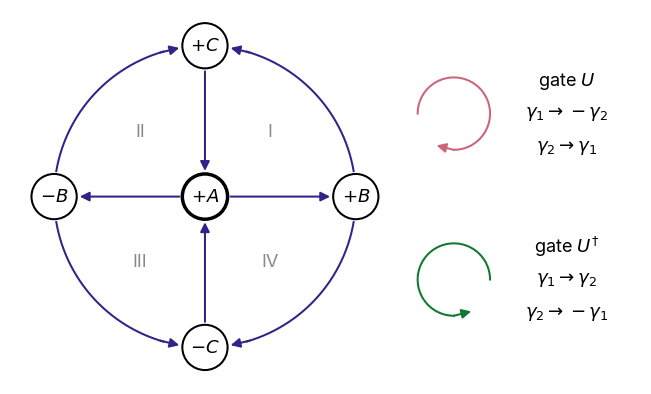

**Exercise**

In an ideal device, a qubit is stored in Majorana modes, with operators $\gamma_i$. An auxiliary pair, modes 3 and 4, helps to exchange modes 1 and 2. The available couplings are $A=i\gamma_3\gamma_4$, $B=i\gamma_1\gamma_3$ and $C=i\gamma_2\gamma_3$. A gate starts with $+A$ switched on, turns the coupling slowly to $B$, then to $C$, and returns to $+A$. Each coupling strength keeps the sign set by the hardware during the loop.

As built, the device has $+B$ and $-C$. You can afford one switch, set before each loop, and there are two ways to wire it:

- **Wiring P** reverses the sign of $B$ only.
- **Wiring Q** reverses the signs of $B$ and $C$ together.

1. Your circuits need both $U$ and $U^\dagger$, each in a single loop. Which wiring do you choose, and which switch position gives which gate?
2. Suppose the other wiring has already been installed. What is the smallest number of loops that produces the missing gate, apart from an overall phase?

**Solution**

**1.** Follow the arrows from $+A$ through the chosen signs and back. The as-built device runs around sector IV. Compare its sense of rotation with the two coloured loops: it matches the pink one, so this position gives $U$.

With wiring P, the switch moves the path to $-B$ and $-C$, around sector III. Its arrows circulate the other way, like the green loop, and give $U^\dagger$. With wiring Q, the path moves to $-B$ and $+C$, around sector II. Its sense is the same as in IV, so both switch positions give $U$.

**Choose wiring P: unswitched for $U$, switched for $U^\dagger$.**

The geometry explains why. The disc is a hemisphere of coupling directions seen from above, with $+A$ at the pole. Reversing one sign reflects the path in a line through the centre, which reverses its circulation. Reversing both signs turns the path by half a turn, which preserves it. Each sector covers one eighth of the sphere, a solid angle of $4\pi/8=\pi/2$. The two eigenstates of $i\gamma_1\gamma_2$ gain opposite phases of half that size, $\pi/4$, and the circulation decides which state gets which sign.

**2.** Wiring Q can only repeat $U$. Apply the replacements printed beside the pink loop again and again, starting from $\gamma_1$:

$$\gamma_1\to-\gamma_2\to-\gamma_1\to\gamma_2 .$$

For $\gamma_2$ the same rules give

$$\gamma_2\to\gamma_1\to-\gamma_2\to-\gamma_1 .$$

Only the last entries agree with the rules beside the green loop. **Wiring Q needs three loops** where wiring P needs one, although its switch controls more couplings.